OPTIMAL BIAS POINT OF A THERMALLY BROADENED SINGLE-ELECTRON-TRANSISTOR SENSOR

1. Setting and conventions

Spin-to-charge conversion turns a spin state into the presence or absence of an electron on a donor or dot. A nearby single-electron transistor (SET) detects the charge: the electron's departure shifts the SET level by a small energy δ, and the SET conductance G changes.

Model: a phosphorus-doped silicon island, patterned by STM, between a left (L) and a right (R) lead at temperature T. One non-degenerate level carries the current.

Conventions:
- E is the energy needed to add the next electron to the island, measured from the common chemical potential of the leads at zero source-drain voltage.
- k is Boltzmann's constant, and e > 0 is the elementary charge.
- f(ε) = 1/(exp(ε/kT) + 1) is the Fermi function.
- γL and γR are the tunnel rates through the two barriers, with γ = γL + γR. They do not depend on E.
- G is the linear conductance, dI/dV at V = 0, with V signed so that G > 0.

To first order in δ, the signal is |ΔG| = |dG/dE| |δ|. "Optimal" means the greatest |dG/dE|. Noise is not weighed.

2. Result

The peak is

  G(E) = Gmax / cosh²(E/2kT),  Gmax = (e²/4kT) γLγR/γ.

Its slope is greatest in magnitude at

  |E| = E* = 2kT artanh(1/√3) = kT ln(2 + √3) = 1.32 kT,

where

  G = (2/3) Gmax,
  |dG/dE| = (2/(3√3)) Gmax/kT = 0.385 Gmax/kT.

There are two such points, one on each flank, with slopes of opposite sign.

The slope passes through zero at the top of the peak and is steepest at E = ±E*, partway down the flanks, where the conductance is still two thirds of Gmax. The curves show G/Gmax and the signed slope (dG/dE) · kT/Gmax against E/kT, at fixed temperature and tunnel rates.

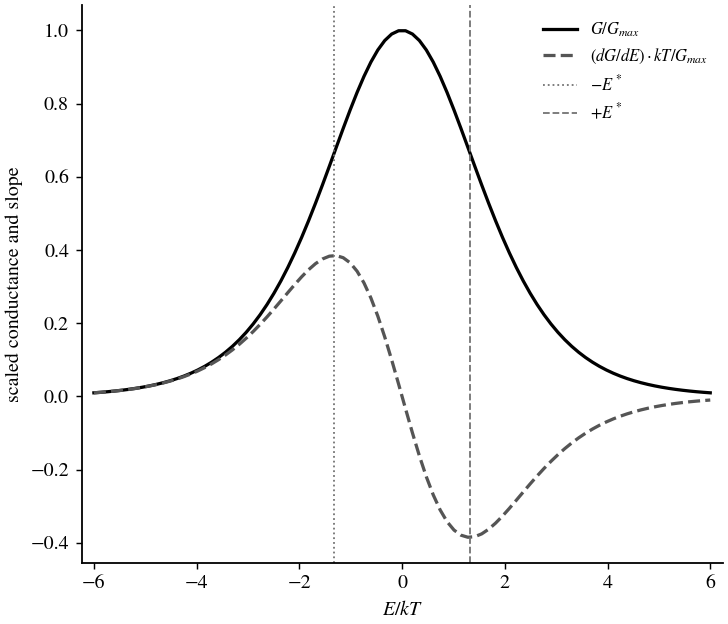

3. Route 1: rate equation, then differentiation

Step 1: occupation.
Let the voltage V place the lead chemical potentials at +eV/2 (L) and −eV/2 (R). The Fermi factors at the level are

  fL = f(E − eV/2),  fR = f(E + eV/2).

An empty level fills at the rate γL fL + γR fR. A full level empties at the rate γL(1 − fL) + γR(1 − fR). If p is the probability that the level is full, the steady state requires

  (1 − p)(γL fL + γR fR) = p [γL(1 − fL) + γR(1 − fR)].

The terms in p add up to pγ, hence

  p = (γL fL + γR fR)/γ.

Step 2: current.
The net electron flow through the left barrier is

  γL [fL(1 − p) − (1 − fL)p] = γL(fL − p) = (γLγR/γ)(fL − fR).

The current is I = e(γLγR/γ)(fL − fR).

Step 3: linear conductance.
To first order in V, fL − fR = eV [−f′(E)]. Differentiating the Fermi function gives

  −f′(E) = 1/[4kT cosh²(E/2kT)].

Therefore

  G = (e²/4kT)(γLγR/γ) / cosh²(E/2kT),

which is the stated peak with the stated Gmax.

Step 4: slope.
Put t = tanh(E/2kT). Then

  1/cosh²(E/2kT) = 1 − t²,  dt/dE = (1 − t²)/(2kT).

With G = Gmax(1 − t²),

  dG/dE = −2t Gmax dt/dE = −(Gmax/kT) t(1 − t²).

Step 5: steepest point.
A second differentiation gives

  d²G/dE² = −[Gmax/(2(kT)²)] (1 − 3t²)(1 − t²).

At finite E, 1 − t² > 0, so the second derivative vanishes where t² = 1/3. On the flank E > 0, t runs from 0 towards 1. The slope magnitude is zero at t = 0, positive in between, and tends to zero as t → 1. Its single stationary point, t = 1/√3, is therefore its maximum. The peak is even in E, so t = −1/√3 is the matching point on the other flank.

Step 6: values.
Inverting t = tanh(E/2kT) gives E* = 2kT artanh(1/√3). There

  G/Gmax = 1 − 1/3 = 2/3,
  |dG/dE| = (Gmax/kT)(1/√3)(2/3) = (2/(3√3)) Gmax/kT.

4. Route 2: coherent transmission, then an algebraic bound

Step 1: transmission.
Treat the level as a scattering resonance. Its partial widths are ΓL = ħγL and ΓR = ħγR, and Γ = ΓL + ΓR. The Breit-Wigner transmission probability is

  𝒯(ε) = ΓLΓR / [(ε − E)² + (Γ/2)²].

The Landauer formula for one spin channel is

  G = (e²/h) ∫ 𝒯(ε) [−f′(ε)] dε.

Step 2: thermal limit.
The area under the resonance is

  ∫ 𝒯(ε) dε = 2πΓLΓR/Γ.

For Γ ≪ kT, the resonance acts on the smooth function −f′ as a delta function of this area at ε = E. To leading order in Γ/kT,

  G = (e²/ħ)(ΓLΓR/Γ) [−f′(E)].

Step 3: use the Fermi factor as the variable.
Write F = f(E). The Fermi function obeys dF/dE = −F(1 − F)/kT, so

  G = (e²/ħ)(ΓLΓR/Γ) F(1 − F)/kT.

The product F(1 − F) has its maximum, 1/4, at F = 1/2. Hence

  G = 4Gmax F(1 − F),  Gmax = (e²/4ħkT) ΓLΓR/Γ.

Inserting Γ = ħγ and the partial widths recovers the Gmax of section 2.

Step 4: slope.
By the chain rule,

  dG/dE = 4Gmax(1 − 2F) dF/dE = −(4Gmax/kT) F(1 − F)(1 − 2F).

Put v = (1 − 2F)², so that 0 ≤ v < 1 and 4F(1 − F) = 1 − v. Then

  (kT/Gmax)² (dG/dE)² = v(1 − v)².

Step 5: bound without a stationarity condition.
Expansion confirms the identity

  4/27 − v(1 − v)² = (v − 1/3)²(4/3 − v).

For 0 ≤ v < 1 the right side is non-negative, and it vanishes at v = 1/3 alone. Therefore

  |dG/dE| ≤ √(4/27) Gmax/kT = (2/(3√3)) Gmax/kT,

with equality if and only if v = 1/3.

Step 6: position.
Equality means F = (1 ∓ 1/√3)/2, that is F = 0.211 on the flank E > 0 and F = 0.789 on the flank E < 0. From E = kT ln[(1 − F)/F],

  E = ±kT ln[(√3 + 1)/(√3 − 1)] = ±kT ln(2 + √3).

This equals ±2kT artanh(1/√3). The conductance there is Gmax(1 − v) = (2/3) Gmax.

5. Values along one flank

  |E|/kT    G/Gmax    |dG/dE| · kT/Gmax
  0    1    0
  1    0.786    0.363
  1.32    0.667    0.385
  2    0.420    0.320
  3    0.181    0.164

The top of the peak has the largest conductance and zero first-order charge response.

6. Worked example

Take T = 0.3 K. The assumed model parameters are:
- equal tunnel rates γL = γR = 10⁹ s⁻¹;
- a gate lever arm a = 0.1, defined by |dE| = a e |dVg| for a gate voltage Vg;
- a level shift δ = 0.01 meV caused by the detected electron.

Thermal energy: kT = 0.0259 meV. The ratio ħγ/kT is 0.0509.

Bias point: E* = 0.0340 meV. The gate is set 0.340 mV to either side of the peak centre.

Conductance: Gmax = e²γL/(8kT) = 775 nS, and G at the bias point is 516 nS.

Signal: the linear estimate is |ΔG| = (2/(3√3)) Gmax δ/kT = 115 nS. If the level moves from E* − δ/2 to E* + δ/2, the full peak formula gives 115 nS. The linear estimate is too large by 0.63 percent.

Temperature scaling: E* ∝ T. At fixed tunnel rates Gmax ∝ 1/T, so the greatest slope, which is proportional to Gmax/kT, scales as 1/T². Within the premise ħγ ≪ kT, halving T halves the gate offset and quadruples the first-order signal.

7. What each route assumes

Both routes:
- One non-degenerate level takes part. The charging energy and the spacing to other levels are large compared with kT and ħγ.
- The leads are in thermal equilibrium at the same T, and e|V| ≪ kT.
- The tunnel rates do not vary with E, so Gmax is constant along the peak.
- ħγ ≪ kT, and |δ| ≪ kT for the first-order signal.

Route 1:
- Electrons tunnel one at a time, and the occupation probability obeys a rate equation. No phase relation between successive tunnel events is used.
- The optimum follows from the zero of the second derivative and the behaviour at the ends of the flank.

Route 2:
- An electron crosses the island elastically and coherently, with a Breit-Wigner transmission. No rate equation is used.
- The optimum follows from a polynomial identity, which proves the global bound directly.

The routes share the Fermi function of the leads. They differ in the transport picture and in the proof of the maximum.